# Exponential tails from intermittent pair migration

## 1. Premises and conventions

A dopant marker lies in the plane $x=0$; $x$ is the coordinate normal to it, and the medium is infinite and uniform. Each dopant atom is in one of two states.

- Substitutional, concentration $s(x,t)$: immobile. It becomes mobile at rate $g$ by reacting with a self-interstitial.
- Mobile (dopant–interstitial pair), concentration $m(x,t)$: diffuses with diffusivity $D_m$. It returns to a substitutional site at rate $r$ by releasing the interstitial.

Interstitial injection holds the interstitial concentration uniform and constant in time. Then $g$ is a constant proportional to that concentration. The release rate $r$ does not depend on it. With $S$ the interstitial supersaturation and $g_0$ the rate at $S=1$,

$$g=S\,g_0. \tag{1}$$

The balance equations are

$$\partial_t s=-g s+r m,\qquad \partial_t m=D_m\,\partial_x^2 m+g s-r m. \tag{2}$$

At $t=0$ all atoms are substitutional: $s=Q\,\delta(x)$, $m=0$, with $Q$ the dose per area. The measured profile is the total $C=s+m$.

Notation:

$$L=\sqrt{D_m/r},\qquad y=|x|/L,\qquad \hat f(k)=\int_{-\infty}^{\infty}f(x)\,e^{-ikx}\,dx .$$

**Claim.** For $x\neq0$, $C$ approaches

$$W(x,t)=\frac{Q\,g t}{2L}\,e^{-|x|/L} \tag{3}$$

when $gt\ll1$, $rt\gg1$, $y\ll rt$ and $y\ll 1/(gt)$. Here $a\ll b$ means $a/b\to0$. The first two conditions imply $r\gg g$. The last two limit the depth to which the exponential extends.

## 2. Sorting atoms by number of flights

A flight is one mobile episode. Let $s_n$ be the substitutional atoms that have completed $n$ flights, and $m_n$ the atoms on their $n$-th flight. Then

$$\partial_t s_0=-g s_0,\qquad \partial_t m_n=D_m\partial_x^2m_n-r m_n+g s_{n-1},\qquad \partial_t s_n=-g s_n+r m_n .$$

Summing over $n$ restores (2). The first equation gives $s_0=Q e^{-gt}\delta(x)$, a spike at $x=0$ that contributes nothing to the wings.

Take the Fourier transform in $x$ and the Laplace transform in $t$ (variable $\sigma>0$, marked by a tilde). With $a=r+D_mk^2$, each flight multiplies by $g/(\sigma+a)$ on departure and by $r/(\sigma+g)$ on trapping:

$$\tilde s_n=\frac{Q\,g^n r^n}{(\sigma+g)^{n+1}(\sigma+a)^n},\qquad \tilde m_n=\frac{Q\,g^n r^{n-1}}{(\sigma+g)^{n}(\sigma+a)^n}. \tag{4}$$

The ratio of successive terms is $gr/[(\sigma+g)(\sigma+a)]<1$, so the sums over $n$ converge.

The inverse Laplace transform of $(\sigma+b)^{-n}$ is $t^{n-1}e^{-bt}/(n-1)!$, and a product becomes a convolution. The factor $e^{-D_mk^2u}$ is the transform of the diffusion kernel

$$G(x,u)=\frac{e^{-x^2/(4D_mu)}}{\sqrt{4\pi D_m u}} .$$

Therefore, for $n\ge1$,

$$s_n=Q\int_0^t \frac{g^n(t-u)^n}{n!}e^{-g(t-u)}\;\frac{r^nu^{n-1}}{(n-1)!}e^{-ru}\,G(x,u)\,du, \tag{5}$$

$$m_n=Q\int_0^t \frac{g^n(t-u)^{n-1}}{(n-1)!}e^{-g(t-u)}\;\frac{r^{n-1}u^{n-1}}{(n-1)!}e^{-ru}\,G(x,u)\,du. \tag{6}$$

The variable $u$ is the total time spent mobile. All terms are nonnegative.

The power series of the modified Bessel functions $I_0$ and $I_1$ sum (5) and (6). With $Z=gr\,u(t-u)$, for $x\ne0$,

$$C=Q\int_0^t e^{-g(t-u)-ru}\,G(x,u)\left[g\,I_0(2\sqrt Z)+\sqrt{\frac{gr(t-u)}{u}}\;I_1(2\sqrt Z)\right]du. \tag{7}$$

This is the exact wing profile of model (2).

## 3. Displacement in one flight

Flight durations have density $re^{-ru}$. The displacement of a completed flight has density

$$p(x)=\int_0^\infty re^{-ru}G(x,u)\,du,\qquad \hat p(k)=\frac{r}{r+D_mk^2}=\frac1{1+k^2L^2}. \tag{8}$$

To invert, transform the candidate $e^{-|x|/L}/(2L)$:

$$\frac1{L}\int_0^\infty e^{-x/L}\cos(kx)\,dx=\frac{1}{1+k^2L^2}.$$

Fourier transforms of integrable functions are unique, so

$$p(x)=\frac{e^{-|x|/L}}{2L}. \tag{9}$$

Hence $W=Q\,gt\,p(x)$: the dose, times the expected number of departures to first order in $gt$, times the density of one flight.

The mean duration of flights that end at $x$ is needed next. Write (8) and (9) as

$$\int_0^\infty e^{-ru}G\,du=\frac{e^{-|x|\sqrt{r/D_m}}}{2\sqrt{D_m r}}$$

and apply $-\partial/\partial r$ at fixed $D_m$. The square root in the denominator yields a factor $1/(2r)$, the exponent a factor $|x|/(2\sqrt{D_mr})=y/(2r)$. Thus

$$\int_0^\infty u\,re^{-ru}G(x,u)\,du=\frac{1+y}{2r}\,p(x). \tag{10}$$

Long displacements come from long flights, with a mean duration linear in $|x|$.

## 4. Lower bound

Since all terms are nonnegative, $C\ge s_1$. In (5) with $n=1$, use $e^{-g(t-u)}\ge e^{-gt}$:

$$s_1\ge Qg\,e^{-gt}\int_0^t(t-u)\,re^{-ru}G\,du\ \ge\ Qg\,e^{-gt}\int_0^\infty(t-u)\,re^{-ru}G\,du .$$

The second step holds because the added integrand is negative for $u>t$. With (8) and (10),

$$\frac{C}{W}\ \ge\ e^{-gt}\left[1-\frac{1+y}{2rt}\right]. \tag{11}$$

## 5. Upper bound

Let $p^{*n}$ be the $n$-fold convolution of $p$, the displacement density after $n$ flights. Its transform is $\hat p^{\,n}$, so

$$p^{*n}(x)=\int_0^\infty\frac{r^nu^{n-1}}{(n-1)!}e^{-ru}G(x,u)\,du .$$

In (5) and (6) replace $t-u$ by $t$ in the powers, replace $e^{-g(t-u)}$ by 1, and extend the integrals to infinity. Each change raises the value:

$$s_n\le Q\frac{(gt)^n}{n!}\,p^{*n},\qquad m_n\le Q\frac{(gt)^n}{n!}\,\frac{n}{rt}\,p^{*n}. \tag{12}$$

Put $q_n=p^{*n}/p$, so $q_1=1$. Dividing by $W$ and summing,

$$\frac CW\le 1+\frac1{rt}+\sum_{n\ge2}\left(\frac1{n!}+\frac{1}{(n-1)!\,rt}\right)(gt)^{n-1}q_n. \tag{13}$$

The $q_n$ follow from a generating function. For $0<z<1$,

$$\sum_{n\ge1}z^n\hat p^{\,n}=\frac{z\hat p}{1-z\hat p}=\frac{z}{(1-z)+k^2L^2}.$$

This has the form of (8) with $1$ replaced by $1-z$. Rescaling $k$ in (9) gives its inverse, $z\,e^{-y\sqrt{1-z}}/(2L\sqrt{1-z})$. Division by $z\,p(x)$ yields

$$\sum_{n\ge1}q_n z^{n-1}=B(y,z),\qquad B(y,z)=\frac{e^{\,y(1-\sqrt{1-z})}}{\sqrt{1-z}}. \tag{14}$$

The term linear in $z$ is

$$q_2=\frac{1+y}{2}. \tag{15}$$

For $n\ge2$, $1/n!\le1/2$ and $1/(n-1)!\le1$. With $z=gt<1$, (13) becomes

$$\frac CW\le1+\frac1{rt}+\left(\frac12+\frac1{rt}\right)\bigl[B(y,gt)-1\bigr]. \tag{16}$$

## 6. Result and range

Since $1-\sqrt{1-z}\le z$ for $0\le z\le1$, the exponent in $B(y,gt)$ is at most $y\,gt$. Therefore $B\to1$ when $gt\to0$ and $y\,gt\to0$. If also $rt\to\infty$ and $y/(rt)\to0$, both bounds (11) and (16) tend to 1:

$$\boxed{\,C(x,t)\to\frac{Q\,gt}{2L}\,e^{-|x|/L},\quad L=\sqrt{\frac{D_m}{r}},\quad \frac1r\ll t\ll\frac1g,\quad 0<\frac{|x|}{L}\ll\min\!\left(rt,\frac1{gt}\right)}$$

Consequences:

- The logarithmic slope $-1/L$ contains $D_m$ and $r$, and neither $g$ nor $t$.
- The amplitude grows linearly in $t$. By (1) it is proportional to the supersaturation $S$ at fixed $t$.
- The integral of $W$ over $x$ is $Q\,gt$.

**First corrections.** Keep terms linear in $gt$ and in $1/(rt)$ at fixed $y$.

- One flight: $s_1+m_1=Qg\int_0^t[r(t-u)+1]\,e^{-g(t-u)-ru}G\,du$. By (8) and (10) this is $W\left[1-gt+\dfrac{1-y}{2rt}\right]$ to this order. Extending the integral to infinity adds a term bounded by a multiple of $e^{-rt}$ times a power of $rt$.
- Two flights: $s_2$ contributes $W\,gt\,q_2/2=W\,gt\,(1+y)/4$.

The sum is

$$\frac CW\simeq1+\frac{gt\,(y-3)}4+\frac{1-y}{2rt}. \tag{17}$$

The term in $gt$ is the sum of the one-flight loss $-gt$ and the two-flight gain $gt\,(1+y)/4$; it is negative for $y<3$ and positive for $y>3$. Differentiating $\ln C$ gives a local decay length $L/[1-gt/4+1/(2rt)]$ to the same order.

## 7. Why one Fickian diffusivity misses the wing

Multiply the sum of equations (2) by $x^2$ and integrate by parts twice:

$$\frac{d}{dt}\int x^2C\,dx=2D_mN_m,\qquad N_m=\int m\,dx .$$

Integrating the second equation of (2) gives $\dot N_m=gQ-(g+r)N_m$ with $N_m(0)=0$. Hence the variance is

$$\langle x^2\rangle=\frac{2D_mg}{g+r}\left[t-\frac{1-e^{-(g+r)t}}{g+r}\right]. \tag{18}$$

For $g\ll r$ and $rt\gg1$ it tends to $2gL^2t$. A Fickian solver with $D=gL^2$ reproduces this variance, but its profile is

$$C_F=\frac{Q}{\sqrt{4\pi gL^2t}}\exp\!\left(-\frac{x^2}{4gL^2t}\right). \tag{19}$$

The exponent of $C_F/W$ is $-y^2/(4gt)+y$, which is negative for $y>4gt$ and decreases without bound as $y$ grows. Matching the variance does not match the wing.

## 8. Marker of finite width

Let the initial dose fill $|x|<w/2$ uniformly. Equations (2) are linear, so for $x>w/2$ the leading wing is the average of (3) over source positions:

$$\frac1w\int_{-w/2}^{w/2}W(x-x',t)\,dx'=W(x,t)\,\frac{\sinh(w/2L)}{w/2L}. \tag{20}$$

Finite width raises the amplitude and leaves the slope unchanged. The layer is thin when $w\ll L$.

## 9. Mesh and time step in a solver

**Stiffness.** Summing (4) over all $n$, including $s_0$, gives

$$\tilde C=\frac{Q(\sigma+a+g)}{(\sigma+\alpha)(\sigma+\beta)},\qquad \alpha+\beta=g+a,\quad \alpha\beta=gD_mk^2,\quad \alpha<\beta .$$

Partial fractions yield

$$\hat C=Q\,\frac{\beta e^{-\alpha t}-\alpha e^{-\beta t}}{\beta-\alpha}. \tag{21}$$

The denominator polynomial equals $-gr<0$ at both $\sigma=-g$ and $\sigma=-a$. Both points lie between the roots, so $\alpha<g$ and $\beta>r+D_mk^2$. The two rates of a mode differ by more than the factor $r/g$.

**Mesh error.** Replace $\partial_x^2$ by the second difference with spacing $h$, and put the dose $Q/h$ on node 0. The flight density $p_j$ on node $j$ then obeys

$$p_j-\frac{L^2}{h^2}(p_{j+1}-2p_j+p_{j-1})=\frac{\delta_{j0}}h .$$

Away from node 0 insert $p_j\propto e^{-|j|h/L_h}$. This requires $4\sinh^2(h/2L_h)=h^2/L^2$, hence

$$L_h=\frac{h}{2\,\mathrm{arsinh}(h/2L)}>L,\qquad p_j=\frac1h\tanh\!\left(\frac h{2L_h}\right)e^{-|j|h/L_h}. \tag{22}$$

The prefactor follows from $\sum_jh\,p_j=1$.

Sections 2 and 5 carry over with the lattice diffusion kernel, which is nonnegative. At a fixed node $j\ne0$, $s_1/(Q\,gt)\to p_j$ as $gt\to0$ and $rt\to\infty$. The other terms vanish relative to it, because $p_j^{*n}\le1/h$ in (12). The computed wing is therefore $Q\,gt\,p_j$, with decay length $L_h$ in place of $L$.

**Time step.** On the mesh, $k^2$ becomes $(4/h^2)\sin^2(kh/2)$, with maximum $4/h^2$. Explicit Euler with step $\Delta t$ multiplies the fast mode by $1-\beta\Delta t$. Non-growth requires $\Delta t\le2/\beta$, so

$$\Delta t<\frac{2}{r+4D_m/h^2}. \tag{23}$$

This limit is below $2/r$, while the wing builds up over times $t\gg1/r$.

## 10. Illustration: boron marker in silicon under interstitial injection

A model boron marker in silicon is held at 700 °C for $t=$ 600 s. Its dose is $Q=$ 10¹³ cm⁻² and its width $w=$ 4 nm. The rates at this temperature are assumed: $g_0=$ 10⁻⁶ s⁻¹, $S=$ 50, $r=$ 1 s⁻¹ and $D_m=$ 10⁻¹² cm² s⁻¹. The results below belong to this model.

**Regime.** $g=Sg_0=$ 5.00 × 10⁻⁵ s⁻¹ and $L=$ 10 nm. Then $gt=$ 0.0300 and $rt=$ 600.

**Wing.** At $|x|=$ 50 nm, $y=$ 5, and for a layer of zero width (3) gives

$$W=\frac{Q\,gt}{2L}e^{-y},$$

that is, 1.01 × 10¹⁵ cm⁻³.

**Control.**

| Quantity at this depth | $C/W$ |
|---|---|
| lower bound (11) | 0.9656 |
| exact integral (7) | 1.011 |
| first corrections (17) | 1.012 |
| upper bound (16) | 1.049 |

The finite width multiplies the leading wing by 1.007, from (20).

How well does the leading wing (3) hold as the depth increases? The figure shows $C/W$ for a layer of zero width, with $t=$ 600 s, $g=$ 5.00 × 10⁻⁵ s⁻¹, $r=$ 1 s⁻¹ and $L=$ 10 nm held fixed. The exact ratio passes from below 1 near the marker to above 1 farther out, closely followed by (17), and over the whole range shown $C$ differs from $W$ by less than one fifth of $W$.

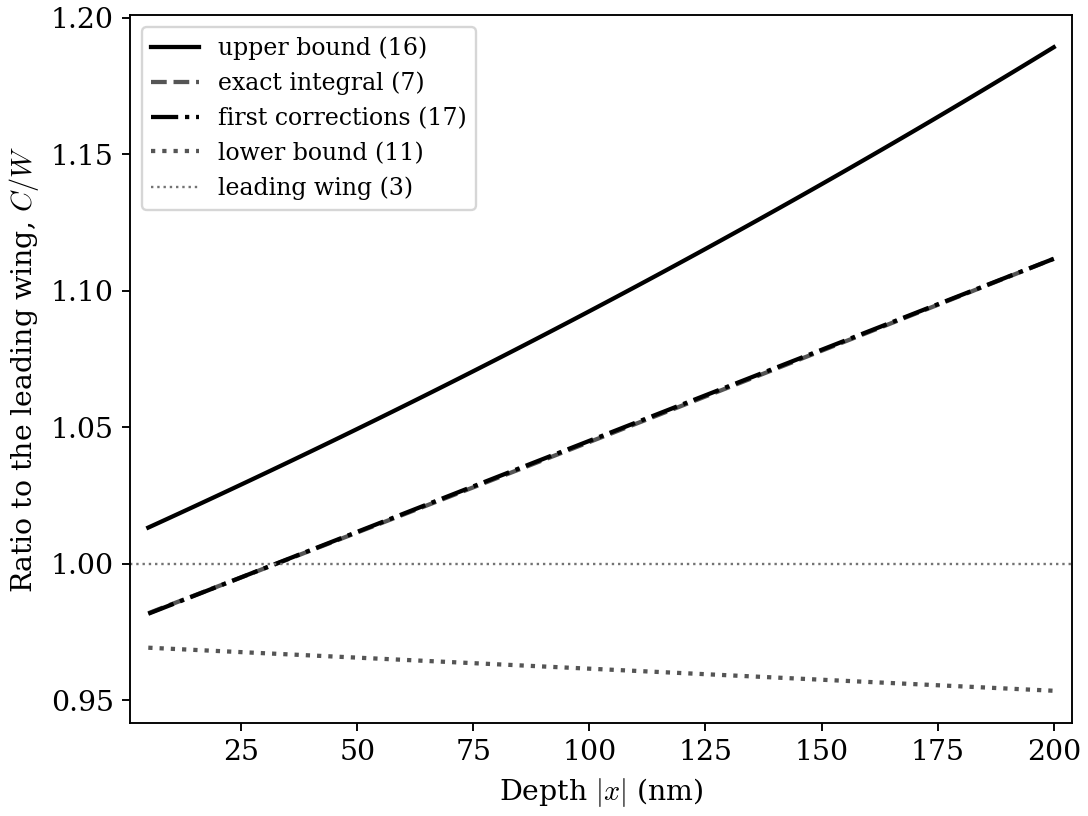

**Fickian comparison.** At $|x|=$ 20 nm the leading wing is 2.03 × 10¹⁶ cm⁻³. The Gaussian (19) of variance $2gL^2t$ gives 5.44 × 10⁴ cm⁻³ there.

**Solver.** A mesh with $h=$ 10 nm has the decay length $L_h=$ 10.4 nm. At $|x|=$ 50 nm its leading wing is 1.079 times that of the continuum. By (23), explicit Euler needs more than 1500 steps for this anneal.